Steady field angle for secondary electrons hopping along an insulating surface

Conventions for these notes. The insulator fills z < 0 and vacuum fills z > 0. I write e > 0 for the elementary charge, so an electron carries −e, and m for its mass. The field in the vacuum is E = (−E_t, 0, +E_n) with E_t > 0 and E_n > 0. The force on an electron is then (+eE_t, 0, −eE_n): E_t drives it along +x and E_n pulls it back to the surface. The field angle θ is measured from the surface, so tan θ = E_n/E_t.

Premises. Both field components are uniform over one flight. The motion is nonrelativistic and free of collisions, and the field force is the sole force. Every secondary electron leaves along +z with the same kinetic energy A_0.

PROBLEM 1. How long does an emitted electron stay above the surface, and how high does it rise?

Solution. The launch speed follows from A_0 = mv_0²/2:

v_0 = √(2A_0/m).

The normal acceleration is −eE_n/m, which gives

z(t) = v_0 t − eE_n t²/(2m).

I set z = 0 and discard the root t = 0, which is the launch. The other root is the flight time:

t_f = 2mv_0/(eE_n) = 2√(2mA_0)/(eE_n).

The normal velocity v_0 − eE_n t/m vanishes at t_f/2. At that moment the whole launch energy has been spent against the normal force, so eE_n h = A_0 and

h = A_0/(eE_n).

At t = t_f the normal velocity is v_0 − 2v_0 = −v_0. The electron comes back with the normal speed it started with, and the normal field has done no net work on it.

PROBLEM 2. How far does the electron travel along the surface, and with what energy does it land?

Solution. The tangential motion starts from rest with acceleration eE_t/m. Over the flight time it covers

ℓ = eE_t t_f²/(2m) = 4A_0E_t/(eE_n²).

The tangential field does the work eE_tℓ. Adding it to the launch energy gives the impact energy

A_i = A_0 + eE_tℓ = A_0 [1 + 4(E_t/E_n)²].

I can check this through the velocities. The tangential speed on landing is eE_t t_f/m = 2v_0E_t/E_n, and the normal speed is v_0. The sum of the two kinetic energies is A_0 + 4A_0(E_t/E_n)², as before.

Two consequences follow. First, the ratio of height to length is

h/ℓ = E_n/(4E_t) = (tan θ)/4,

so the field angle fixes the shape of the hop, while A_0 and the field strength set its size. Second, the angle of incidence φ, measured from the surface normal, obeys tan φ = 2E_t/E_n.

The impact energy depends on the two fields through their ratio. Doubling both fields shortens the hop by half and leaves A_i unchanged.

PROBLEM 3. Which field angle lets the hopping go on steadily?

Solution. Let δ(A) be the mean number of electrons emitted per electron that lands with energy A. I take δ to depend on the impact energy alone. It crosses one from below at A_1 > A_0 and stays above one up to a second crossing at A_2.

Let J > 0 be the magnitude of the arriving electron current per unit area. Arriving electrons bring the charge −J per unit area and time, and departing ones remove −δJ. With no leakage through the insulator, the surface charge density σ obeys

dσ/dt = J(δ − 1).

For J > 0 a steady charge therefore needs δ = 1. The same condition replaces each landing electron by one new electron on average, so the hopping current neither grows nor dies out along the surface.

I take the lower crossing and set A_i = A_1 in the result of Problem 2:

4A_0(E_t/E_n)² = A_1 − A_0.

Both field components are positive, so the positive root applies:

tan θ = E_n/E_t = 2√[A_0/(A_1 − A_0)].

This is the steady field angle. Dividing numerator and denominator under the root by A_0 shows that it depends on the ratio A_1/A_0 and on nothing else. A larger A_1 at fixed A_0 gives a smaller angle: the electron must gain more energy, so at fixed E_t it needs a longer flight and a weaker pull back to the surface.

In the steady state the hop length becomes

ℓ = (A_1 − A_0)/(eE_t),

which is the energy balance of one hop.

PROBLEM 4. If the normal field is slightly off its steady value, does the surface charge bring it back?

Solution. I hold E_t fixed and write E_s for the steady normal field, E_s = 2E_t√[A_0/(A_1 − A_0)]. By Gauss's law, charge added to the surface changes the jump of the normal displacement across it. Let a constant share β of this change appear on the vacuum side, with 0 < β ≤ 1, and the rest in the insulator. Then

ε_0 dE_n/dt = βJ(δ − 1).

The signs come first. A_i falls as E_n rises.

• If E_n > E_s, then A_i < A_1 and δ < 1. The surface collects electrons and E_n falls.
• If E_n < E_s while A_i is still below A_2, then δ > 1. The surface loses electrons and E_n rises.

Both cases lead towards E_s, so the steady state at A_1 is stable against this uniform change of E_n.

For the rate I need the slope of the impact energy at the steady point:

dA_i/dE_n = −8A_0E_t²/E_n³ = −2(A_1 − A_0)/E_s at E_n = E_s.

Let g = dδ/dA > 0 at A_1. To first order δ − 1 = g(A_i − A_1). A small change of J multiplies δ − 1, which is itself small, so it enters at second order and I can use the steady J. With u = E_n − E_s,

du/dt = −u/τ, τ = ε_0E_s/[2βJg(A_1 − A_0)].

Inserting E_s gives the equivalent form

τ = ε_0E_t√A_0/[βJg(A_1 − A_0)^(3/2)].

This rate equation treats the fields as constant during each flight, so it requires t_f ≪ τ.

PROBLEM 5. A SiO₂-passivated 4H-SiC die sits in a vacuum probe station. The bare oxide between the source pad and the die edge is 0.2 mm wide, and the edge is 2000 V positive with respect to the pad. Find the steady field angle, the normal field and the size of one hop.

Solution. I treat a model die. Its tangential field is assumed uniform across the oxide, its emission energy is assumed to be A_0 = 5 eV, and its unity-yield energy is assumed to be A_1 = 40 eV. The numbers below belong to this model.

The edge is positive, so the electrons hop outwards from the pad to the edge. The tangential field is the voltage divided by the width:

E_t = 1.00 × 10⁷ V/m.

The energies give

tan θ = 2√[A_0/(A_1 − A_0)] = 0.756,
θ = 37.1° from the surface.

The steady normal field and the magnitude of the total field are

E_s = E_t tan θ = 7.56 × 10⁶ V/m,
√(E_t² + E_s²) = 1.25 × 10⁷ V/m.

One hop then has these dimensions:

• length ℓ = (A_1 − A_0)/(eE_t) = 3.50 µm
• height h = A_0/(eE_s) = 0.661 µm
• flight time t_f = 1.99 × 10⁻¹² s
• angle of incidence φ = 69.3° from the normal

The oxide width holds 57.1 hop lengths.

Since A_1 is an assumed value, I repeat the angle for two other assumed values at the same A_0. With A_1 = 30 eV the angle is 41.8°, and with A_1 = 60 eV it is 31.1°. The voltage does not enter either angle. It sets the field strength and with it the hop length.

The steady angle falls ever more slowly as A_1 rises, so an error in a low A_1 shifts it more than the same error in a high one. The curves show θ against A_1 with A_0 held at 2.5, 5 and 10 eV. At the same A_1, a larger emission energy gives a steeper field.

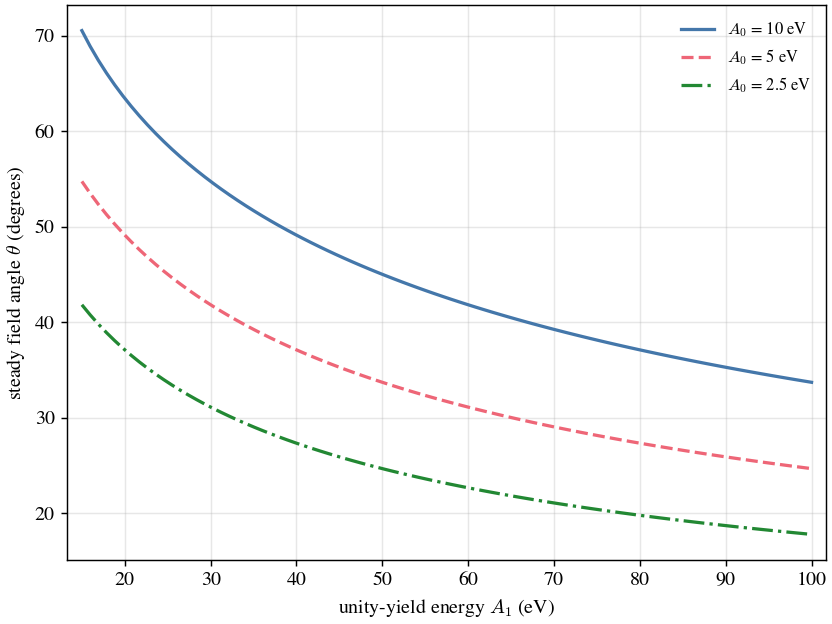

PROBLEM 6. On the same die the normal field is 5 × 10⁶ V/m when hopping begins. Which way does the oxide charge, how much charge does it take to reach the steady angle, and how fast does the last part of the approach run?

Solution. The starting impact energy follows from Problem 2:

A_i = A_0[1 + 4(E_t/E_n)²] = 85 eV.

This lies above A_1. It also lies below the second crossing, for which I assume A_2 = 1000 eV. The yield therefore exceeds one, the oxide loses electrons and charges positively, and E_n rises. On the way up A_i falls towards A_1 and stays between A_1 and A_2, so the direction of charging does not reverse before the steady angle.

For the amount of charge I assume that a share β = 0.1 of the added displacement appears in the vacuum. Integrating ε_0 dE_n = β dσ from the starting field E_n to E_s gives

Δσ = ε_0(E_s − E_n)/β = 2.27 × 10⁻⁴ C/m².

Divided by e, this is a net loss of 1.41 × 10¹¹ electrons per cm².

For the final approach I assume an arriving current density J = 1 A/m² and a yield slope g = 0.01 per eV at A_1. Problem 4 then gives

τ = 9.56 × 10⁻⁴ s.

Near the steady state the remaining deviation of E_n falls by a factor of e in each such time. The flight time of Problem 5 is less than a thousandth of τ, so the condition t_f ≪ τ is met in this model.

The model die thus charges positively until its field stands at 37.1° to the oxide surface. There each landing electron carries the energy A_1 and releases one successor on average.